# The symmetry number as a high-temperature limit

## The statement and its conventions

**On the molecule.** Take a rigid, nonlinear molecule in one nondegenerate, totally symmetric vibronic state, with

$$H=AJ_a^2+BJ_b^2+CJ_c^2 .$$

The $J_i$ are body-fixed angular momenta in units of $\hbar$. The constants are energies, $A=\hbar^2/2\Theta_a$ and so on, with $\Theta_i$ the principal moments of inertia, and $\beta=1/kT$. The nuclear spins $I_i$ do not enter $H$ and span a space of dimension $g=\prod_i(2I_i+1)$.

**On the group.** Let $G$ consist of the $\sigma$ proper rotations that carry the frame into itself by permuting identical nuclei. An orientation $\omega$ is the rotation from body axes to laboratory axes, and $R\in G$ acts by $(U_R\psi)(\omega)=\psi(\omega R)$. Since $R$ preserves the inertia tensor, $U_R$ commutes with $H$.

**On the Pauli sign.** A permutation acts on positions through $U_R$ and on spins through $P_R$. Together they must multiply the state by $\epsilon_R$, the sign of the permutation of the fermions. With $S_R=\epsilon_RP_R$, an allowed spin-valued wave function obeys

$$S_R\Psi(\omega R)=\Psi(\omega).\tag{1}$$

A product spin state contributes to the trace of $P_R$ when its spin projections agree along each cycle of the permutation. Hence

$$\chi_{\rm spin}(R)=\operatorname{Tr}S_R=\epsilon_R\prod_{\rm cycles}(2I+1).$$

**On "species".** Let the complex irreducible representation $\Gamma$, of dimension $d_\Gamma$, occur $n_\Gamma$ times in $S$, so that $\sum_\Gamma n_\Gamma d_\Gamma=g$. Species $\Gamma$ comprises the allowed states whose spin part lies in that subspace. Its partition function is $Q_\Gamma$, and its equilibrium fraction is $x_\Gamma=Q_\Gamma/Q$ with $Q=\sum_\Gamma Q_\Gamma$. The result to be derived, for $kT\gg A,B,C$, is

$$Q\simeq g\,\frac{q_{\rm cl}}{\sigma},\qquad x_\Gamma\to\frac{n_\Gamma d_\Gamma}{g},\qquad q_{\rm cl}=\sqrt{\frac{\pi}{\beta^3ABC}}.\tag{2}$$

**On 12 rather than 24.** Model CH₄ as a regular tetrahedron of spin-1/2 protons around a spinless carbon. The 12 even permutations are rotations: the identity, eight turns by $\pm2\pi/3$ and three by $\pi$, all with $\epsilon_R=1$. An odd permutation produces the mirror image of the labelled frame, which no rotation reaches. Assume no tunnelling between differently labelled frames. Antisymmetry then fixes the wave function on the mirror frame from that on the first and adds no states, so $\sigma=12$.

## First route: projection and traces

**Where $1/\sigma$ enters.** The group average $\Pi=\sigma^{-1}\sum_RU_R\otimes S_R$ is unchanged when multiplied by any $U_R\otimes S_R$. It therefore projects onto the solutions of (1). The trace of a tensor product factorises, so $Q=\operatorname{Tr}(\Pi e^{-\beta H})$ becomes

$$Q=\frac1\sigma\sum_R\chi_{\rm spin}(R)\,Z(R),\qquad Z(R)=\operatorname{Tr}\left[U_Re^{-\beta H}\right].\tag{3}$$

Restricting the spin trace to one species gives

$$Q_\Gamma=\frac{n_\Gamma}{\sigma}\sum_R\chi_\Gamma(R)\,Z(R).\tag{4}$$

The factor $1/\sigma$ is thus present at every temperature. What remains to be shown is that the identity dominates the sums.

**The trace for a spherical top.** Put $A=B=C$ and $\tau=\beta B$. Level $J$ has energy $BJ(J+1)$. A turn by $\phi$ acts on the body-fixed projection $K$ with trace $\sum_{K=-J}^Je^{iK\phi}$, while the laboratory projection supplies a factor $2J+1$:

$$Z(\phi)=\sum_{J=0}^\infty(2J+1)\frac{\sin[(J+\frac12)\phi]}{\sin(\phi/2)}\,e^{-\tau J(J+1)}.\tag{5}$$

**Why the oscillating sum is small.** Set $u=J+\frac12$, so that $J(J+1)=u^2-\frac14$. The summand is even in $u$, which allows the sum to run over all half-odd integers:

$$Z(\phi)=-\frac{e^{\tau/4}}{\sin(\phi/2)}\,\frac{d}{d\phi}\sum_ue^{-\tau u^2}\cos u\phi .$$

Poisson summation of the Gaussian gives

$$\sum_ue^{-\tau u^2}\cos u\phi=\sqrt{\frac\pi\tau}\sum_{n=-\infty}^{\infty}(-1)^ne^{-(\phi+2\pi n)^2/4\tau},$$

where $(-1)^n$ comes from the half-unit offset of $u$. Differentiating, with $q_{\rm cl}=\sqrt\pi\,\tau^{-3/2}$, we obtain

$$Z(\phi)=q_{\rm cl}\,e^{\tau/4}\sum_n(-1)^n\frac{\phi+2\pi n}{2\sin(\phi/2)}\,e^{-(\phi+2\pi n)^2/4\tau}.\tag{6}$$

For the identity, pair $n$ with $-n$ and let $\phi\to0$:

$$Z(0)=q_{\rm cl}\,e^{\tau/4}\sum_n(-1)^n\left(1-\frac{2\pi^2n^2}{\tau}\right)e^{-\pi^2n^2/\tau}.\tag{7}$$

As $\tau\to0$, (7) gives $Z(0)/q_{\rm cl}\to1$. For $0<\phi\le\pi$, every $|\phi+2\pi n|$ is at least $\phi$, so $Z(\phi)/q_{\rm cl}$ vanishes like $e^{-\phi^2/4\tau}$.

**The same step for unequal constants.** Write $Z(R)=\int\rho(\omega R,\omega)\,d\omega$, with $\rho$ the kernel of $e^{-\beta H}$. Here $-H$ is the Laplacian of the metric $d\phi_a^2/A+d\phi_b^2/B+d\phi_c^2/C$, where the $d\phi_i$ are small turns about the body axes. In this metric the orientations fill a volume $8\pi^2/\sqrt{ABC}$.

On a compact three-dimensional manifold without boundary, the short-time theorem for the heat kernel gives $\rho\simeq(4\pi\beta)^{-3/2}$ on the diagonal, and $\rho\to0$ uniformly for points a fixed distance apart. The diagonal value times the volume is $q_{\rm cl}$. A rotation $R\ne1$ displaces every orientation by a nonzero distance, so its trace vanishes in the limit.

**The limit.** The identity has $\chi_{\rm spin}=g$ and $\chi_\Gamma=d_\Gamma$. Equations (3) and (4) reduce to $Q\simeq gq_{\rm cl}/\sigma$ and $Q_\Gamma\simeq n_\Gamma d_\Gamma q_{\rm cl}/\sigma$, which is (2).

## Second route: counting levels in one cell

**Symmetry as a boundary condition.** Choose an orientation $\omega_0$. Let the cell $D$ contain the orientations that are closer, in rotation angle, to $\omega_0$ than to any other $\omega_0R$. In unit quaternions these conditions are linear inequalities, so $D$ is polyhedral. Since $\omega R\ne\omega$ for $R\ne1$, the $\sigma$ images of $D$ tile orientation space with equal volumes.

By (1), $\Psi$ on $D$ determines $\Psi$ everywhere. Inside $D$, a state of species $\Gamma$ has $m=n_\Gamma d_\Gamma$ unconstrained components. Equation (1) survives as a matching condition between paired faces.

**Why the matching drops out.** Compare two other problems on $D$: all $m$ components vanish on the faces (Dirichlet), or all are free there (Neumann). Every Dirichlet trial function satisfies the matching condition, and every matched function is a Neumann trial function. The energy functional is the same in the three cases.

By the min–max principle, enlarging the set of trial functions cannot raise an eigenvalue. The number $N_\Gamma(E)$ of states below energy $E$ therefore obeys

$$mN_{\rm Dir}(E)\le N_\Gamma(E)\le mN_{\rm Neu}(E),\tag{8}$$

where the outer counts refer to a single component. Weyl's law applies to a Laplacian on a compact polyhedral region with either boundary condition. It makes both outer counts asymptotic, at large $E$, to the classical phase volume divided by $h^3$.

**The phase volume.** With Euler angles $(\varphi,\theta,\psi)$ and body components $L_i$ of the classical angular momentum, the canonical momenta are

$$p_\varphi=-L_a\sin\theta\cos\psi+L_b\sin\theta\sin\psi+L_c\cos\theta,$$

$$p_\theta=L_a\sin\psi+L_b\cos\psi,\qquad p_\psi=L_c .$$

The Jacobian has modulus $\sin\theta$. The angular integral $\int\sin\theta\,d\varphi\,d\theta\,d\psi$ is $8\pi^2$ over all orientations, hence $8\pi^2/\sigma$ over $D$. The momenta fill the ellipsoid $\sum_iL_i^2/2\Theta_i\le E$, of volume $\frac{4\pi}{3}(2E)^{3/2}\sqrt{\Theta_a\Theta_b\Theta_c}$. Both bounds in (8) then give

$$N_\Gamma(E)\simeq\frac{n_\Gamma d_\Gamma}{\sigma}\,\frac{4E^{3/2}}{3\sqrt{ABC}}.\tag{9}$$

**The limit.** Integration by parts gives $Q_\Gamma=\beta\int_0^\infty N_\Gamma(E)e^{-\beta E}dE$. Any bounded range of $E$ contributes a vanishing amount as $\beta\to0$, so (9) may be inserted. Using $\int_0^\infty y^{3/2}e^{-y}dy=3\sqrt\pi/4$,

$$Q_\Gamma\simeq\frac{n_\Gamma d_\Gamma}{\sigma}\sqrt{\frac{\pi}{\beta^3ABC}} .$$

Summing over species and taking ratios yields (2) again.

## The methane model

**On the spin weights.** The identity has four proton cycles and every other rotation has two, so $\chi_{\rm spin}$ is 16 for the identity and 4 otherwise. The rotation group has these representations:

- A, with all characters 1.
- A conjugate pair E$_\pm$, with characters $e^{\pm2\pi i/3}$ on the threefold turns and 1 otherwise.
- F, with characters 3, 0 and $-1$ on the identity, threefold and twofold turns.

Character orthogonality gives

$$n_{\rm A}=\frac{16+32+12}{12}=5,\quad n_{{\rm E}_\pm}=\frac{16-16+12}{12}=1,\quad n_{\rm F}=\frac{48-12}{12}=3 .$$

Count E$_+$ and E$_-$ together, and write $Z_0$, $Z_3$, $Z_2$ for $Z(0)$, $Z(2\pi/3)$, $Z(\pi)$. Equation (4) becomes

$$Q_{\rm A}=\tfrac5{12}(Z_0+8Z_3+3Z_2),\quad Q_{\rm E}=\tfrac2{12}(Z_0-4Z_3+3Z_2),\quad Q_{\rm F}=\tfrac9{12}(Z_0-Z_2).$$

**On how high is high.** Take masses of 1.008 amu for H and 12 amu for C, and an assumed bond length $r$ of 1.1 Å. Then $\Theta=\frac83m_{\rm H}r^2$, and the model has $B/k$ = 7.46 K. Summing (5) gives:

| $T$ (K) | $Q/(16q_{\rm cl}/12)$ | $x_{\rm A}$ | $x_{\rm E}$ | $x_{\rm F}$ |
|---|---|---|---|---|
| 10 | 1.9947 | 0.6836 | 0.0156 | 0.3008 |
| 20 | 1.2414 | 0.4210 | 0.0837 | 0.4953 |
| 50 | 1.0396 | 0.3140 | 0.1244 | 0.5616 |
| 298.15 | 1.0063 | 0.3125 | 0.1250 | 0.5625 |
| limit | 1 | 5/16 | 2/16 | 9/16 |

**On the two corrections.** Adding the species gives $Q=\frac{16}{12}Z_0(1+\delta)$. By (6) and (7), the exchange term at small $\tau$ is

$$\delta=\frac{2Z_3+\frac34Z_2}{Z_0}\simeq\frac{4\pi}{3\sqrt3}\,e^{-\pi^2/9\tau}.$$

At 298.15 K it is 2.2 × 10⁻¹⁹. The excess over 1 in the table at that temperature comes from the factor $e^{\tau/4}$ in (7), which belongs to the identity term.

The ratio $Q/(16q_{\rm cl}/12)$ from the level sum is plotted against temperature for $B/k$ = 7.46 K, together with the identity factor $e^{\tau/4}$ alone and multiplied by $1+\delta$ in its small-$\tau$ form. Exchange supplies most of the excess over 1 at 10 K but has almost died out by 50 K. Above that the level sum follows $e^{\tau/4}$, which approaches the limit (2) only as $1+B/4kT$.

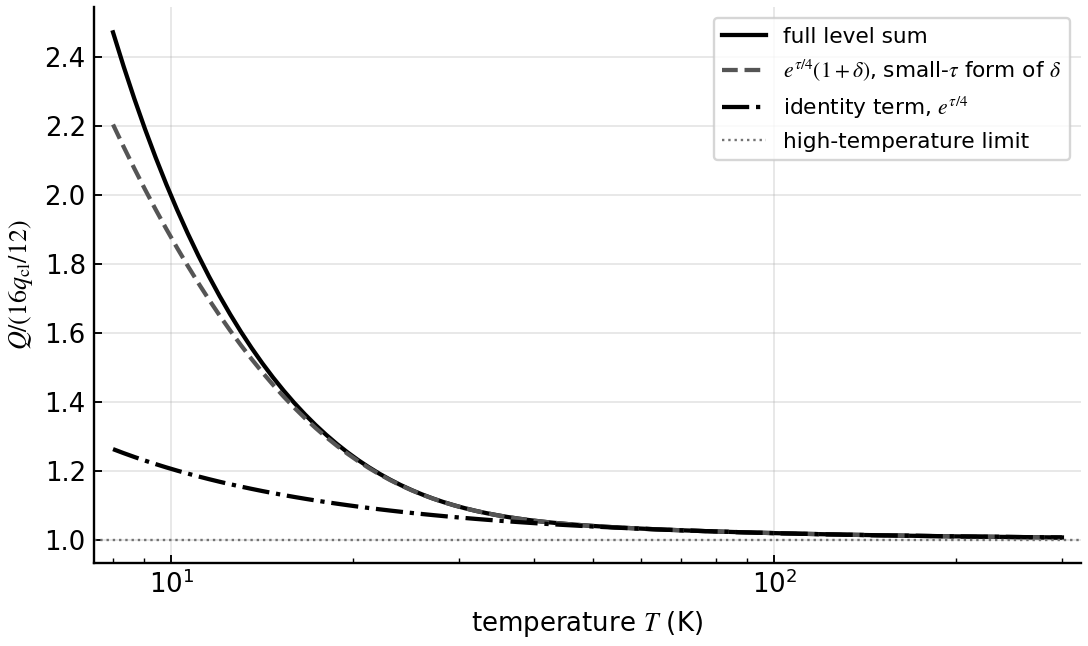

**On the standard entropy.** The molar entropy of rotation and spin is $N_{\rm A}k(\ln Q-\tau\,d\ln Q/d\tau)$. The term $\tau/4$ in $\ln Q$ cancels in this combination. Up to the exponentially small terms of (6) and (7),

$$S_{\rm rot,spin}=N_{\rm A}k\left(\ln q_{\rm cl}+\tfrac32-\ln12+\ln16\right).$$

At 298.15 K this is 65.62 J/(mol K), and the level sum gives 65.62 J/(mol K).

Since $g$ is a product over nuclei, $\ln g$ cancels in any reaction that conserves them, and we omit it from the standard entropy $S^\circ$. For an ideal Boltzmann gas of molecular mass $M$, translation adds the Sackur–Tetrode term

$$S_{\rm tr}=N_{\rm A}k\left\{\ln\left[\left(\frac{2\pi MkT}{h^2}\right)^{3/2}\frac{kT}{p^\circ}\right]+\frac52\right\}.$$

At 298.15 K and $p^\circ$ = 100 kPa the model gives:

| Contribution | J/(mol K) |
|---|---|
| Translation | 143.46 |
| Rotation, $N_{\rm A}k(\ln q_{\rm cl}+\frac32)$ | 63.23 |
| Symmetry, $-N_{\rm A}k\ln12$ | -20.66 |
| Sum, $S^\circ$ | 186.03 |
| Omitted spin term, $N_{\rm A}k\ln16$ | 23.05 |

**On mixing the species.** In the limit, $Q_\Gamma=x_\Gamma Q$ with constant $x_\Gamma$, so a pure species has molar entropy $S_{\rm rot,spin}+N_{\rm A}k\ln x_\Gamma$. Averaging over species and adding the mixing entropy $-N_{\rm A}k\sum_\Gamma x_\Gamma\ln x_\Gamma$ returns $S_{\rm rot,spin}$. The mixing entropy is therefore already included.

## What each route assumes

**Both routes** assume a rigid nonlinear frame, one totally symmetric vibronic state, a spin-independent Hamiltonian, no tunnelling between labelled frames, condition (1) and equilibrium among the species. Both take $\beta\to0$ at fixed $A$, $B$, $C$.

**The first route** uses the group projector and characters, and (3) and (4) hold at every temperature. Its closed forms (6) and (7) require $A=B=C$ and supply the corrections to the limit. For unequal constants it relies on the heat-kernel theorem. Here $\sigma$ is the normalisation of a projector, and $n_\Gamma d_\Gamma$ is a spin trace at the identity.

**The second route** uses neither a spectrum nor characters. It requires that $G$ tile orientation space with $\sigma$ polyhedral cells, and it relies on the min–max principle and Weyl's law. Its bounds depend on the spin representation through the dimension $m$ alone, so they give the leading term for any top and leave $\delta$ undetermined. Here $1/\sigma$ is a fraction of orientation space, and $n_\Gamma d_\Gamma$ is the number of components of the wave function in one cell.